# Dirac bound states in mixed scalar and vector Coulomb potentials

## Conventions and premises

A spin-1/2 particle of mass $m$ moves in two static central potentials. The vector potential $V$ is the time component of a four-vector and adds to the energy. The scalar potential $S$ adds to the mass. Energies are measured in units of $mc^2$ and lengths in units of $\hbar/(mc)$, so that $\hbar=c=m=1$ and the one-particle Dirac equation reads

$$
\left[\boldsymbol\alpha\cdot\mathbf p+\beta(1+S)+V\right]\psi=\varepsilon\psi,\qquad V=-\frac{a_v}{r},\qquad S=-\frac{a_s}{r}.
$$

The eigenvalue $\varepsilon$ includes the rest energy. We use the standard representation, in which $\beta=\mathrm{diag}(1,1,-1,-1)$ and $\boldsymbol\alpha$ has the Pauli matrices $\boldsymbol\sigma$ in its two off-diagonal blocks. The couplings $a_v$ and $a_s$ are real and dimensionless, and their sum and difference are written

$$
b_+=a_s+a_v,\qquad b_-=a_s-a_v.
$$

Three premises hold throughout:

1. Both potentials keep their $1/r$ form for all $r>0$.
2. The couplings satisfy $a_v^2-a_s^2<3/4$.
3. A bound state is a normalisable solution with $-1<\varepsilon<1$.

States of definite angular momentum and parity are written as

$$
\psi=\begin{pmatrix}\varphi\\ \chi\end{pmatrix}=\frac1r\begin{pmatrix}G(r)\,\Omega_{\kappa\mu}\\ iF(r)\,\Omega_{-\kappa\mu}\end{pmatrix},\qquad \int_0^\infty(G^2+F^2)\,dr=1.
$$

Here $\kappa$ is a nonzero integer, the total angular momentum is $j=|\kappa|-1/2$, and its projection $\mu$ takes $2|\kappa|$ values. The normalised spinor harmonics obey

$$
(\boldsymbol\sigma\cdot\mathbf L+1)\,\Omega_{\kappa\mu}=-\kappa\,\Omega_{\kappa\mu},\qquad \boldsymbol\sigma\cdot\hat{\mathbf r}\;\Omega_{\kappa\mu}=-\Omega_{-\kappa\mu}.
$$

The upper component has orbital quantum number $l=\kappa$ for $\kappa>0$ and $l=-\kappa-1$ for $\kappa<0$. Labels such as $s_{1/2}$ and $d_{3/2}$ refer to this $l$ and to $j$.

## Problem 1. The radial equations

Reduce the Dirac equation to two first-order equations for $G$ and $F$, and find which combination of the couplings enters each.

**Solution.** In two-component form the Dirac equation is

$$
\boldsymbol\sigma\cdot\mathbf p\,\varphi=(\varepsilon+1+S-V)\chi,\qquad \boldsymbol\sigma\cdot\mathbf p\,\chi=(\varepsilon-1-S-V)\varphi. \tag{1}
$$

The identity $\boldsymbol\sigma\cdot\mathbf p=\boldsymbol\sigma\cdot\hat{\mathbf r}\,(-i\partial_r+i\,\boldsymbol\sigma\cdot\mathbf L/r)$ and the two properties of the spinor harmonics give

$$
\boldsymbol\sigma\cdot\mathbf p\;\frac Gr\,\Omega_{\kappa\mu}=\frac ir\left(G'+\frac\kappa rG\right)\Omega_{-\kappa\mu}.
$$

The same relation holds for $F$ with $\kappa$ replaced by $-\kappa$. Since $S-V=-b_-/r$ and $S+V=-b_+/r$, equations (1) become

$$
\begin{aligned}
G'&=-\frac\kappa r\,G+\left(1+\varepsilon-\frac{b_-}{r}\right)F,\\
F'&=\frac\kappa r\,F+\left(1-\varepsilon-\frac{b_+}{r}\right)G.
\end{aligned} \tag{2}
$$

The difference of the couplings enters the first equation and their sum enters the second.

## Problem 2. Behaviour at the origin and at infinity

Find the power law of a bound state at small $r$ and its decay constant at large $r$.

**Solution.** Write (2) in matrix form:

$$
\frac{d}{dr}\begin{pmatrix}G\\F\end{pmatrix}=\left(\frac Ar+B\right)\begin{pmatrix}G\\F\end{pmatrix},\qquad
A=\begin{pmatrix}-\kappa&-b_-\\-b_+&\kappa\end{pmatrix},\qquad
B=\begin{pmatrix}0&1+\varepsilon\\1-\varepsilon&0\end{pmatrix}.
$$

The origin is a regular singular point, and the leading powers of $r$ there are the eigenvalues of $A$. This matrix is traceless and its square is $\kappa^2+b_+b_-$ times the unit matrix. Its eigenvalues are therefore $\pm\gamma$, with

$$
\gamma=\sqrt{\kappa^2+b_+b_-}=\sqrt{\kappa^2-a_v^2+a_s^2}. \tag{3}
$$

Premise 2 makes $\gamma>1/2$ for every $\kappa$. The solution that starts as $r^{-\gamma}$ is then not square integrable at the origin, so a bound state starts as $r^{\gamma}$.

At large $r$ the exponential behaviour is set by $B$. Its eigenvalues are $\pm\lambda$, where

$$
\lambda=\sqrt{1-\varepsilon^2}>0,
$$

and its eigenvectors are $(\sqrt{1+\varepsilon},\,\pm\sqrt{1-\varepsilon})$. A bound state decays as $e^{-\lambda r}$ times a power of $r$.

## Problem 3. Separating the growing and decaying parts

Expand $(G,F)$ in the eigenvectors of $B$, remove the factors found in Problem 2, and derive the equations for what remains.

**Solution.** Put

$$
G=\sqrt{1+\varepsilon}\,(P+Q),\qquad F=\sqrt{1-\varepsilon}\,(Q-P),
$$

so that $P$ multiplies the decaying eigenvector and $Q$ the growing one. Define two functions of the energy,

$$
\eta=\frac{a_s+\varepsilon a_v}{\lambda},\qquad \xi=\frac{a_v+\varepsilon a_s}{\lambda}.
$$

Their sum and difference are $\eta+\xi=b_+(1+\varepsilon)/\lambda$ and $\eta-\xi=b_-(1-\varepsilon)/\lambda$. Multiplying these and using (3) gives

$$
\eta^2-\xi^2=b_+b_-=\gamma^2-\kappa^2. \tag{4}
$$

Divide the first of equations (2) by $\sqrt{1+\varepsilon}$ and the second by $\sqrt{1-\varepsilon}$:

$$
\begin{aligned}
P'+Q'&=-\frac\kappa r(P+Q)+\left(\lambda-\frac{\eta-\xi}{r}\right)(Q-P),\\
Q'-P'&=\frac\kappa r(Q-P)+\left(\lambda-\frac{\eta+\xi}{r}\right)(P+Q).
\end{aligned}
$$

Half the difference and half the sum are

$$
P'=-\lambda P+\frac{\eta P+(\xi-\kappa)Q}{r},\qquad Q'=\lambda Q-\frac{(\xi+\kappa)P+\eta Q}{r}.
$$

Now set $\rho=2\lambda r$, $P=\rho^\gamma e^{-\rho/2}u(\rho)$ and $Q=\rho^\gamma e^{-\rho/2}w(\rho)$. The remaining functions satisfy

$$
\begin{aligned}
\rho\frac{du}{d\rho}+(\gamma-\eta)u&=(\xi-\kappa)w,\\
\rho\frac{dw}{d\rho}+(\gamma+\eta-\rho)w&=-(\xi+\kappa)u.
\end{aligned} \tag{5}
$$

## Problem 4. The quantisation condition

Solve (5) by power series and find the condition for a normalisable solution. Treat separately the case in which $w$ vanishes at the origin.

**Solution.** Insert $u=\sum_{k\ge0}u_k\rho^k$ and $w=\sum_{k\ge0}w_k\rho^k$, with $u_0$ and $w_0$ not both zero. With the convention $w_{-1}=0$, the coefficients of $\rho^k$ give

$$
(k+\gamma-\eta)u_k+(\kappa-\xi)w_k=0,\qquad (\kappa+\xi)u_k+(k+\gamma+\eta)w_k=w_{k-1}.
$$

By (4), the determinant of this pair is $(k+\gamma)^2-\eta^2+\xi^2-\kappa^2=k(k+2\gamma)$. It vanishes at $k=0$, which allows a nonzero starting pair $(u_0,w_0)$. For $k\ge1$ the solution is

$$
u_k=\frac{\xi-\kappa}{k(k+2\gamma)}\,w_{k-1},\qquad w_k=\frac{k+\gamma-\eta}{k(k+2\gamma)}\,w_{k-1}.
$$

The second recurrence is that of Kummer's function

$$
M(x,y;\rho)=1+\frac xy\,\rho+\frac{x(x+1)}{y(y+1)}\,\frac{\rho^2}{2!}+\dots,
$$

so $w=w_0\,M(1+\gamma-\eta,\,2\gamma+1;\rho)$.

*Case $w_0\ne0$.* Unless $x$ is zero or a negative integer, $M$ behaves at large $\rho$ as $\Gamma(y)\,e^\rho\rho^{x-y}/\Gamma(x)$. In that event $Q$ grows as $e^{\rho/2}$ times a power, and the state cannot be normalised. The series must therefore terminate, which requires $\eta-\gamma=n_r$ with $n_r=1,2,\dots$ Then $w$ is a polynomial of degree $n_r-1$ and $u$ one of degree $n_r$. Both signs of $\kappa$ are allowed.

*Case $w_0=0$.* The recurrences make $w$ vanish identically and $u$ a nonzero constant. The two equations for $k=0$ then demand $\eta=\gamma$ and $\xi=-\kappa$. This is the case $n_r=0$, and it carries an extra condition on $\kappa$.

Both cases are contained in $\eta=\nu$, that is,

$$
\nu\sqrt{1-\varepsilon^2}=a_s+\varepsilon a_v,\qquad \nu=n_r+\gamma,\qquad n_r=0,1,2,\dots, \tag{6}
$$

with $\xi=-\kappa$ required in addition when $n_r=0$. Up to a common factor the polynomials are

$$
u=(\kappa-\xi)\,M(-n_r,2\gamma+1;\rho),\qquad w=n_r\,M(1-n_r,2\gamma+1;\rho).
$$

## Problem 5. The spectrum and its two branches

Solve (6) for the energy. Decide which roots are bound states and which sign of $\kappa$ belongs to $n_r=0$.

**Solution.** Squaring (6) gives the quadratic equation

$$
(\nu^2+a_v^2)\,\varepsilon^2+2a_va_s\,\varepsilon+a_s^2-\nu^2=0.
$$

One quarter of its discriminant is $\nu^2N^2$, where

$$
N=\sqrt{\nu^2+a_v^2-a_s^2}=\sqrt{n_r^2+2n_r\gamma+\kappa^2}>0.
$$

The roots are thus real and distinct:

$$
\boxed{\;\varepsilon_\pm=\frac{-a_va_s\pm\nu\sqrt{\nu^2+a_v^2-a_s^2}}{\nu^2+a_v^2},\qquad \nu=n_r+\sqrt{\kappa^2-a_v^2+a_s^2}\;} \tag{7}
$$

We call $\varepsilon_+$ the upper branch and $\varepsilon_-$ the lower branch.

Squaring has discarded the sign of the right side of (6). To restore it, define

$$
\lambda_\pm=\frac{a_s+a_v\varepsilon_\pm}{\nu}=\frac{a_s\nu\pm a_vN}{\nu^2+a_v^2}. \tag{8}
$$

The quadratic equation states that $\lambda_\pm^2=1-\varepsilon_\pm^2$. A root therefore lies in $-1<\varepsilon<1$ and solves (6) if and only if $\lambda_\pm>0$. The two terms in the numerator of (8) are compared by the identity

$$
(a_s\nu)^2-(a_vN)^2=(a_s^2-a_v^2)(\nu^2+a_v^2).
$$

If $|a_s|>|a_v|$, the numerator has the sign of $a_s$. If $|a_s|<|a_v|$, it has the sign of $\pm a_v$. If $|a_s|=|a_v|$, then $N=\nu$ and the numerator equals $\nu(a_s\pm a_v)$. In all three cases $\lambda_\pm$ has the sign of $b_\pm$, and it vanishes when $b_\pm$ does.

For the condition at $n_r=0$, insert (7) into the numerator of $\xi$:

$$
a_v+a_s\varepsilon_\pm=\frac{N(a_vN\pm a_s\nu)}{\nu^2+a_v^2}=\pm N\lambda_\pm.
$$

Hence $\xi=\pm N$ for a bound state on the branch $\varepsilon_\pm$. At $n_r=0$ we have $N=|\kappa|$, so $\xi=-\kappa$ selects negative $\kappa$ on the upper branch and positive $\kappa$ on the lower branch. The complete rules are:

| Branch | Bound if and only if | $n_r=0$ | $n_r\ge1$ |
|---|---|---|---|
| $\varepsilon_+$ | $a_s+a_v>0$ | $\kappa<0$ | both signs of $\kappa$ |
| $\varepsilon_-$ | $a_s-a_v>0$ | $\kappa>0$ | both signs of $\kappa$ |

## Problem 6. Three special cases

Evaluate the spectrum for a pure vector potential, a pure scalar potential and equal couplings. Define the principal quantum number $n=n_r+|\kappa|$, and call a dependence of the energy on $j$ at fixed $n$ fine structure. Find when it is absent.

**Solution.** The quantum numbers enter (7) through

$$
\nu=n+\sqrt{\kappa^2+b_+b_-}-|\kappa|.
$$

States with the same $n$ and opposite $\kappa$ on one branch are therefore degenerate. The difference $\sqrt{\kappa^2+b_+b_-}-|\kappa|$ varies with $|\kappa|$ unless $b_+b_-=0$. Fine structure thus disappears for $a_v=a_s$ and for $a_v=-a_s$, where $\nu=n$.

*Pure vector potential, $a_s=0$ and $a_v>0$.* Here $b_+>0$ and $b_-<0$, so the upper branch is bound and the lower is not. Equation (7) reduces to the Sommerfeld formula

$$
\varepsilon=\left(1+\frac{a_v^2}{\nu^2}\right)^{-1/2},\qquad \nu=n_r+\sqrt{\kappa^2-a_v^2}.
$$

*Pure scalar potential, $a_v=0$ and $a_s>0$.* Both branches are bound, and they lie symmetrically about zero:

$$
\varepsilon_\pm=\pm\sqrt{1-\frac{a_s^2}{\nu^2}},\qquad \nu=n_r+\sqrt{\kappa^2+a_s^2}.
$$

Since $\nu>a_s$, no level reaches zero at any finite coupling.

*Equal couplings, $a_v=a_s=a>0$.* Now $b_-=0$ and $\nu=N=n$. The root $\varepsilon_-=-1$ has $\lambda_-=0$ and is rejected. The bound levels are

$$
\varepsilon_+=\frac{n^2-a^2}{n^2+a^2}, \tag{9}
$$

with no fine structure.

## Problem 7. The pseudospin case: levels

Take $a_s=a$ and $a_v=-a$, so that $S+V=0$. Find the bound levels and their degeneracy for either sign of $a$, and relate them to (9).

**Solution.** Here $b_+=0$ and $b_-=2a$. Premise 2 holds for every $a$, and $\gamma=|\kappa|$, $\nu=N=n$. Equation (7) becomes

$$
\varepsilon_\pm=\frac{a^2\pm n^2}{n^2+a^2}.
$$

The root $\varepsilon_+=1$ has $\lambda_+=0$ and is rejected. For $a\le0$ the lower branch fails as well, because $b_-\le0$. An attractive vector potential with an equally strong repulsive scalar potential therefore has no bound state.

For $a>0$ the lower branch is bound, with

$$
\boxed{\;\varepsilon_n=-\frac{n^2-a^2}{n^2+a^2},\qquad \lambda_n=\frac{2an}{n^2+a^2},\qquad n=1,2,\dots\;} \tag{10}
$$

The form $\varepsilon_n=1-2n^2/(n^2+a^2)$ shows that each level emerges from $\varepsilon=-1$ at small $a$, rises monotonically, crosses zero at $a=n$ and tends to $+1$ as $a\to\infty$. At fixed $a$ the level $n=1$ is the highest, and the others accumulate at $-1$ from above.

By the rules of Problem 5, level $n$ contains $\kappa=\pm1,\dots,\pm(n-1)$, which have $n_r\ge1$, and $\kappa=+n$, which has $n_r=0$. Counting $2|\kappa|$ projections for each gives the degeneracy

$$
2\sum_{k=1}^{n-1}2k+2n=2n^2.
$$

The substitution

$$
(G,F,\varepsilon,\kappa,a_v,a_s)\to(F,G,-\varepsilon,-\kappa,-a_v,a_s)
$$

exchanges $b_+$ with $b_-$ and turns each of equations (2) into the other. This is charge conjugation for the radial problem. It maps equal couplings onto the pseudospin case, so the levels (10) are the negatives of the levels (9).

## Problem 8. The pseudospin case: doublets

For $a_s=-a_v=a>0$, show that the lower component obeys an equation without spin. Identify the resulting doublets and construct the one with $n=2$.

**Solution.** With $S+V=0$, the second of equations (1) gives $\varphi=\boldsymbol\sigma\cdot\mathbf p\,\chi/(\varepsilon-1)$. Insert this into the first and use $(\boldsymbol\sigma\cdot\mathbf p)^2=\mathbf p^2$:

$$
\left[\frac{\mathbf p^2}{2}-\frac{a(1-\varepsilon)}{r}\right]\chi=-\frac{\lambda^2}{2}\,\chi. \tag{11}
$$

No Pauli matrix appears. A constant spin rotation of $\chi$, with $\varphi$ recomputed from the rotated $\chi$, thus gives another solution of the same energy. This invariance is called pseudospin symmetry.

Equation (11) is the Schrödinger equation of a hydrogen-like atom with charge $a(1-\varepsilon)$, whose bound states have $\lambda=a(1-\varepsilon)/n$. Squaring gives $(1+\varepsilon)/(1-\varepsilon)=a^2/n^2$, which reproduces (10).

The orbital quantum number of $\chi$ is the pseudo-orbital number $\tilde l$. It equals $\kappa-1$ for $\kappa>0$ and $-\kappa$ for $\kappa<0$, and it runs from $0$ to $n-1$. Each $\tilde l\ge1$ belongs to two values of $\kappa$:

$$
\kappa=-\tilde l\quad\left(j=\tilde l-\tfrac12,\ l=\tilde l-1\right),\qquad \kappa=\tilde l+1\quad\left(j=\tilde l+\tfrac12,\ l=\tilde l+1\right).
$$

The doublets are therefore $(s_{1/2},d_{3/2})$ for $\tilde l=1$, $(p_{3/2},f_{5/2})$ for $\tilde l=2$, and so on. The $p_{1/2}$ states have $\tilde l=0$ and no partner.

For $n=2$ and $\tilde l=1$, both partners have the nodeless hydrogen-like radial function

$$
F=Cr^2e^{-\lambda r},\qquad \lambda=\frac{4a}{4+a^2}.
$$

The second of equations (2) gives $G=(F'-\kappa F/r)/(1-\varepsilon)$. With $\lambda/(1-\varepsilon)=a/2$, the upper components for $\kappa=-1$ and $\kappa=2$ are

$$
G_s=\frac{aC}{2}\left(\frac3\lambda-r\right)re^{-\lambda r},\qquad G_d=-\frac{aC}{2}\,r^2e^{-\lambda r}. \tag{12}
$$

The integral $\int_0^\infty r^ke^{-2\lambda r}dr=k!/(2\lambda)^{k+1}$ yields $\int F^2dr=3C^2/(4\lambda^5)$, and $\int G^2dr$ is $a^2/4$ times this for both partners. They therefore share the normalisation constant

$$
C^2=\frac{16\lambda^5}{3(4+a^2)}
$$

and the upper-component probability $a^2/(4+a^2)$. Their normalised lower radial functions are identical, while $G_s$ has a node at $r=3/\lambda$ and $G_d$ has none.

For a model with the assumed coupling $a$ = 0.5, this doublet lies at −0.8824 $mc^2$. The upper component carries a probability of 0.0588, and the node of $G_s$ lies at 6.38 $\hbar/(mc)$.

## Problem 9. Splitting of the pseudospin doublets

Keep $b_-=2a>0$ and let $b_+=\delta$, so that $a_s=a+\delta/2$ and $a_v=-a+\delta/2$. Premise 2 then reads $2a\delta>-3/4$. Find the shift of the levels (10) and the doublet splitting to first order in $\delta$. Evaluate the lower branch for $n\le3$ in the model with $a$ = 0.5 and an assumed $\delta$ = 0.02.

**Solution.** Since $b_-$ stays positive, the lower branch keeps its set of quantum numbers. Condition (6) becomes

$$
\nu\lambda=\frac\delta2(1+\varepsilon)+a(1-\varepsilon),\qquad \nu=n-|\kappa|+\sqrt{\kappa^2+2a\delta}.
$$

Differentiate at $\delta=0$, using $d\nu/d\delta=a/|\kappa|$ and $d\lambda/d\varepsilon=-\varepsilon/\lambda$:

$$
\left(a-\frac{n\varepsilon_n}{\lambda_n}\right)\frac{d\varepsilon}{d\delta}=\frac{1+\varepsilon_n}{2}-\frac{a\lambda_n}{|\kappa|}.
$$

By (10), the bracket on the left is $(n^2+a^2)/(2a)$ and the first term on the right is $a^2/(n^2+a^2)$. Hence

$$
\varepsilon=\varepsilon_n-\frac{2a^3\,\delta}{(n^2+a^2)^2}\left(\frac{2n}{|\kappa|}-1\right)+O(\delta^2). \tag{13}
$$

The wave functions give a second route to this slope. The Hamiltonian changes by $-\delta(1+\beta)/(2r)$, so the Hellmann–Feynman theorem gives $d\varepsilon/d\delta=-\int_0^\infty G^2\,dr/r$. For the functions (12) this equals $-6a^3/(4+a^2)^2$ for $s_{1/2}$ and $-2a^3/(4+a^2)^2$ for $d_{3/2}$, in agreement with (13).

The members of a doublet have $|\kappa|=\tilde l$ and $|\kappa|=\tilde l+1$. Subtracting their energies gives the splitting

$$
W=\varepsilon_{\kappa=\tilde l+1}-\varepsilon_{\kappa=-\tilde l}=\frac{4na^3\,\delta}{(n^2+a^2)^2\,\tilde l(\tilde l+1)}+O(\delta^2). \tag{14}
$$

To first order, a positive $\delta$ lowers every level and leaves the member with $j=\tilde l+1/2$ above its partner.

The energies of the model, in units of $mc^2$, are:

| $n$ | $\kappa$ | State | $\tilde l$ | $\delta=0$, from (10) | First order, from (13) | Closed form, from (7) |
|---|---|---|---|---|---|---|
| 1 | 1 | $p_{1/2}$ | 0 | -0.600000 | -0.603200 | -0.603167 |
| 2 | 1 | $p_{1/2}$ | 0 | -0.882353 | -0.883183 | -0.883175 |
| 2 | −1 | $s_{1/2}$ | 1 | -0.882353 | -0.883183 | -0.883175 |
| 2 | 2 | $d_{3/2}$ | 1 | -0.882353 | -0.882630 | -0.882629 |
| 3 | 1 | $p_{1/2}$ | 0 | -0.945946 | -0.946238 | -0.946235 |
| 3 | −1 | $s_{1/2}$ | 1 | -0.945946 | -0.946238 | -0.946235 |
| 3 | 2 | $d_{3/2}$ | 1 | -0.945946 | -0.946063 | -0.946062 |
| 3 | −2 | $p_{3/2}$ | 2 | -0.945946 | -0.946063 | -0.946062 |
| 3 | 3 | $f_{5/2}$ | 2 | -0.945946 | -0.946004 | -0.946004 |

The doublet splittings, in the same units, are:

| $n$ | Doublet | First order, from (14) | Closed form, from (7) |
|---|---|---|---|
| 2 | $(s_{1/2},d_{3/2})$ | 5.54 × 10⁻⁴ | 5.46 × 10⁻⁴ |
| 3 | $(s_{1/2},d_{3/2})$ | 1.75 × 10⁻⁴ | 1.73 × 10⁻⁴ |
| 3 | $(p_{3/2},f_{5/2})$ | 5.84 × 10⁻⁵ | 5.82 × 10⁻⁵ |

States with the same $n$ and opposite $\kappa$ stay degenerate at nonzero $\delta$, because (7) depends on $\kappa^2$. Pseudospin partners differ in $|\kappa|$ and separate. As $\delta\to0$ their splitting vanishes linearly, and all $2n^2$ states of a given $n$ merge into the level $\varepsilon_n=-(n^2-a^2)/(n^2+a^2)$ of the pseudospin case.

How far from the pseudospin limit does the linear law (14) hold? The figure compares it with the closed form (7) for the three doublets with $n\le3$, as $\delta$ varies at fixed $a$ = 0.5. All three splittings change sign at $\delta=0$; away from this point (14) overestimates their size for $\delta>0$ and underestimates it for $\delta<0$, and it stays most accurate for the $(p_{3/2},f_{5/2})$ doublet.

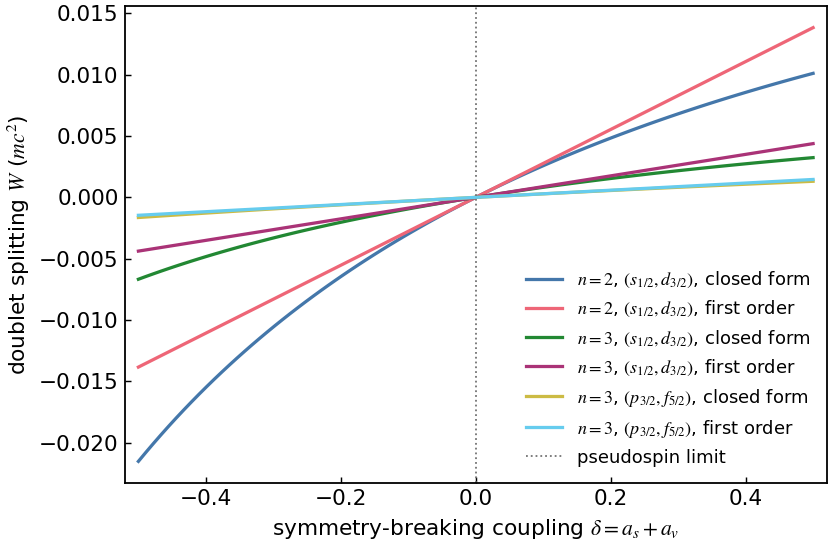

